\section*{Problem and conventions}

A model electroless copper bath contains formaldehyde that is fully hydrated to methylene glycol. Hydroxide converts part of it to the methylene glycolate anion:
\begin{equation}
\mathrm{CH_2(OH)_2 + OH^- \rightleftharpoons CH_2(OH)O^- + H_2O}.
\end{equation}
Only the anion is oxidised. Find the order of the plating rate in hydroxide by two methods, state what each method assumes, and evaluate the order in a hot bath.

Let $m$, $g$ and $x$ be the equilibrium concentrations of methylene glycol, glycolate and free hydroxide. The constant water activity is absorbed in $K$, so that
\begin{equation}
K=\frac{g}{m\,x},\qquad m+g=c ,
\end{equation}
where $c$ is the total concentration of hydrated formaldehyde. Surface and bulk concentrations of these three species are equal.

The potential $E$ is measured against a reference electrode that does not respond to $x$. Both partial current densities, $j_a$ for glycolate oxidation and $j_c$ for copper reduction, are counted as positive magnitudes on the same area. No other electrode reaction runs and no external current flows, so $j_a=j_c=j$. Copper(II) takes up two electrons, and the plating rate per area is $v=j/(2F)$. The required order is
\begin{equation}
n=\left(\frac{\partial\ln v}{\partial\ln x}\right)_{T,\,c}
 =\left(\frac{\partial\ln j}{\partial\ln x}\right)_{T,\,c},
\end{equation}
with the copper content of the bath also held fixed.

The slopes $b_a$ and $b_c$ are positive potentials per factor $\mathrm{e}$ in current. Slopes per decade are larger by the common factor $\ln 10$, which cancels in the result.

\section*{(a) First derivation: solve for the rate law [7 marks]}

\textbf{Speciation.} Substituting $m=c-g$ in $g=Kmx$ gives $g(1+Kx)=Kcx$, hence
\begin{equation}
g=\frac{cKx}{1+Kx}.
\end{equation}

\textbf{Partial currents.} Oxidation is first order in glycolate, and both branches follow Tafel laws:
\begin{equation}
j_a=p_a\,g\,\mathrm{e}^{E/b_a},\qquad j_c=p_c\,\mathrm{e}^{-E/b_c}.
\end{equation}
The factors $p_a$ and $p_c$ do not depend on $x$. Hydroxide therefore acts on the anodic branch through $g$ and leaves the cathodic branch unchanged at fixed potential.

\textbf{Mixed potential.} Equating the two currents and taking logarithms gives
\begin{equation}
E\left(\frac{1}{b_a}+\frac{1}{b_c}\right)=\ln\frac{p_c}{p_a g},
\qquad
E=\frac{b_ab_c}{b_a+b_c}\,\ln\frac{p_c}{p_a g}.
\end{equation}

\textbf{Rate.} Inserting this potential in the cathodic law gives
\begin{equation}
\ln j=\ln p_c-\frac{b_a}{b_a+b_c}\ln\frac{p_c}{p_a g}.
\end{equation}
With the abbreviation $s=b_a/(b_a+b_c)$, this becomes
\begin{equation}
j=p_c^{\,1-s}(p_a g)^s
 =p_c^{\,1-s}(p_a c)^s\left(\frac{Kx}{1+Kx}\right)^s .
\end{equation}

\textbf{Order.} Only the last factor contains $x$. Its logarithm is $s[\ln K+\ln x-\ln(1+Kx)]$, and differentiation with respect to $\ln x$ yields
\begin{equation}
n=s\left(1-\frac{Kx}{1+Kx}\right),
\end{equation}
that is,
\begin{equation}
\boxed{\,n=\frac{b_a}{b_a+b_c}\;\frac{1}{1+K[\mathrm{OH^-}]}\,}.
\end{equation}
For $Kx\to0$ the order tends to $s$. With constant slopes it decreases as $x$ increases, and for $Kx\to\infty$ it tends to zero. The rate itself then approaches the finite value $v_\infty=p_c^{\,1-s}(p_ac)^s/(2F)$, because the formaldehyde is fully converted to glycolate.

\section*{(b) Second derivation: balance small changes [7 marks]}

This method solves neither for the glycolate concentration nor for the mixed potential. It follows a small change $\mathrm{d}\ln x$ through the conservation laws.

\textbf{Chemical response.} At fixed temperature $K$ is constant, so the equilibrium condition requires
\begin{equation}
\frac{\mathrm{d}g}{g}=\frac{\mathrm{d}m}{m}+\mathrm{d}\ln x .
\end{equation}
Conservation of formaldehyde requires $\mathrm{d}m=-\mathrm{d}g$. Therefore
\begin{equation}
\mathrm{d}g\left(\frac1g+\frac1m\right)=\mathrm{d}\ln x,
\qquad
\mathrm{d}\ln g=\frac{m}{m+g}\,\mathrm{d}\ln x .
\end{equation}
The coefficient is the fraction of formaldehyde that is still protonated. Since $g/m=Kx$, it equals $1/(1+Kx)$.

\textbf{Electrical response.} Let the branches be $j_a=g\,f(E)$ and $j_c=h(E)$, with $f$ and $h$ positive and differentiable, $f$ rising and $h$ falling. Neither function depends on $x$. Their local slopes at the mixed potential are defined by
\begin{equation}
\frac1{b_a}=\frac{\mathrm{d}\ln f}{\mathrm{d}E},\qquad
\frac1{b_c}=-\frac{\mathrm{d}\ln h}{\mathrm{d}E}.
\end{equation}
The two currents stay equal during the change, so
\begin{equation}
\mathrm{d}\ln j=\mathrm{d}\ln g+\frac{\mathrm{d}E}{b_a},
\qquad
\mathrm{d}\ln j=-\frac{\mathrm{d}E}{b_c}.
\end{equation}
The second equation gives $\mathrm{d}E=-b_c\,\mathrm{d}\ln j$. Substitution in the first gives
\begin{equation}
\left(1+\frac{b_c}{b_a}\right)\mathrm{d}\ln j=\mathrm{d}\ln g,
\qquad
\mathrm{d}\ln j=\frac{b_a}{b_a+b_c}\,\mathrm{d}\ln g .
\end{equation}

\textbf{Combination.} Multiplying the two responses gives
\begin{equation}
n=\frac{b_a}{b_a+b_c}\;\frac{1}{1+Kx},
\end{equation}
in agreement with part (a). The same equations give the shift of the mixed potential:
\begin{equation}
\frac{\partial E}{\partial\ln x}=-b_c\,n
=-\frac{b_ab_c}{b_a+b_c}\;\frac{1}{1+Kx}.
\end{equation}
Added hydroxide moves the potential in the negative direction, which drives copper reduction faster although hydroxide does not enter the copper rate law.

\section*{(c) What each route assumes [5 marks]}

\textbf{Both routes} assume the following.
\begin{itemize}
\item $K$ is independent of $x$ at fixed temperature, and $c$ is fixed.
\item The oxidation is first order in glycolate and has no further dependence on hydroxide at fixed potential.
\item Copper reduction depends on neither hydroxide nor glycolate at fixed potential.
\item The two partial currents balance, and no side reaction contributes.
\end{itemize}

\textbf{The first route} also assumes exponential branches with constant $b_a$ and $b_c$ over the potential range considered. In return it gives the complete rate law, which can be applied to finite changes of $x$.

\textbf{The second route} needs differentiable branches with the stated signs of slope. It gives the order at one operating point, with the local slopes at that point. Because $b_a/(b_a+b_c)<1$, it implies $n<1/(1+Kx)$, so the order tends to zero in strong alkali even if the local slopes vary.

The difference appears when copper transport limits part of the cathodic current. Take a limiting current density $j_L$ independent of $x$ and
\begin{equation}
\frac1{j_c}=\frac1{j_L}+\frac{\mathrm{e}^{E/b_c}}{p_c},
\qquad \lambda=\frac{j}{j_L}.
\end{equation}
Differentiation gives $\mathrm{d}\ln j_c/\mathrm{d}E=-(1-\lambda)/b_c$. The local cathodic slope is thus $b_c/(1-\lambda)$, and the second route yields
\begin{equation}
n=\frac{b_a(1-\lambda)}{b_a(1-\lambda)+b_c}\;\frac1{1+Kx}.
\end{equation}
Here $b_c$ denotes the slope of the kinetic part alone. The first route's Tafel expression is recovered for $\lambda\to0$.

\section*{(d) Hot bath with a shifted equilibrium constant [6 marks]}

\textbf{Data.} The reference temperature is $T_0=298$ K and the hot bath is at $T_1=343$ K. The model has an assumed constant $K(T_0)=0.005\ \mathrm{m^3\,mol^{-1}}$ and an assumed, temperature-independent reaction enthalpy $\Delta H=-20\ \mathrm{kJ\,mol^{-1}}$. The assumed transfer coefficients $\alpha_a=0.4$ and $\alpha_c=0.6$ are also independent of temperature. All numerical results below belong to this model.

\textbf{Shift of $K$.} Integrating the van 't Hoff equation $\mathrm{d}\ln K/\mathrm{d}T=\Delta H/(RT^2)$ gives
\begin{equation}
K(T_1)=K(T_0)\exp\left[-\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_0}\right)\right]
=0.00173\ \mathrm{m^3\,mol^{-1}} .
\end{equation}

\textbf{Slopes.} With $b_a=RT/(\alpha_aF)$ and $b_c=RT/(\alpha_cF)$, the hot-bath slopes are 73.9 mV and 49.3 mV per factor $\mathrm{e}$. Their common factor $T$ cancels:
\begin{equation}
s=\frac{b_a}{b_a+b_c}=\frac{\alpha_c}{\alpha_a+\alpha_c}=0.600.
\end{equation}
At fixed $x$, temperature therefore changes the order through $K$ alone:
\begin{equation}
\left(\frac{\partial n}{\partial T}\right)_x
=-n\,\frac{Kx}{1+Kx}\,\frac{\Delta H}{RT^2}.
\end{equation}
The negative $\Delta H$ makes this derivative positive. Heating lowers $K$, leaves more formaldehyde protonated and raises the order.

\textbf{Orders at equal free hydroxide concentration.}

\begin{center}
\begin{tabular}{ccc}
$x$ / $\mathrm{mol\,m^{-3}}$ & $n$ at $T_0$ & $n$ at $T_1$ \\
\hline
20 & 0.545 & 0.580 \\
100 & 0.400 & 0.511 \\
500 & 0.171 & 0.321
\end{tabular}
\end{center}

The order has fallen to $s/2$ at $x=1/K$. This concentration moves from 200 to 577 $\mathrm{mol\,m^{-3}}$ on heating.

The order is higher at $T_1$ than at $T_0$ at every free hydroxide concentration $x$ in the plot of $n$, which is drawn for both temperatures with $s=0.600$. On the logarithmic axis the two curves have the same shape, and heating shifts the fall from $s$ towards zero to concentrations larger by the factor $K(T_0)/K(T_1)=2.88$.

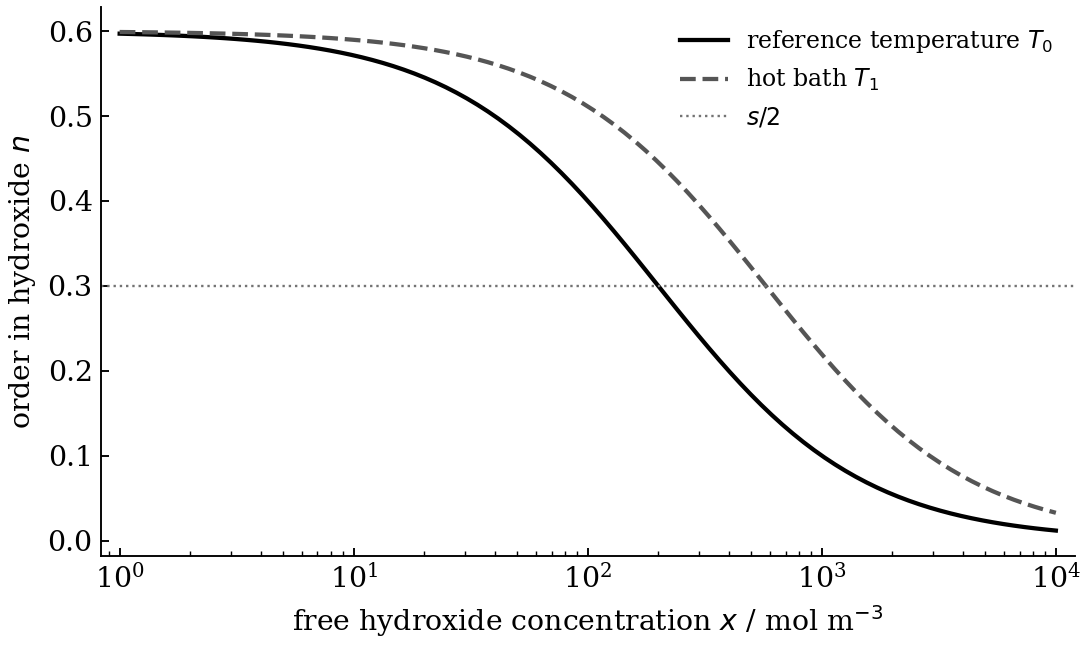

\textbf{A finite change.} Doubling $x$ from 100 $\mathrm{mol\,m^{-3}}$ in the hot bath multiplies the rate by
\begin{equation}
\frac{v(2x)}{v(x)}=\left[\frac{2(1+Kx)}{1+2Kx}\right]^s=1.395.
\end{equation}
Using the initial order as a constant exponent would give $2^n=1.425$. That value is too large because $n$ decreases during the doubling.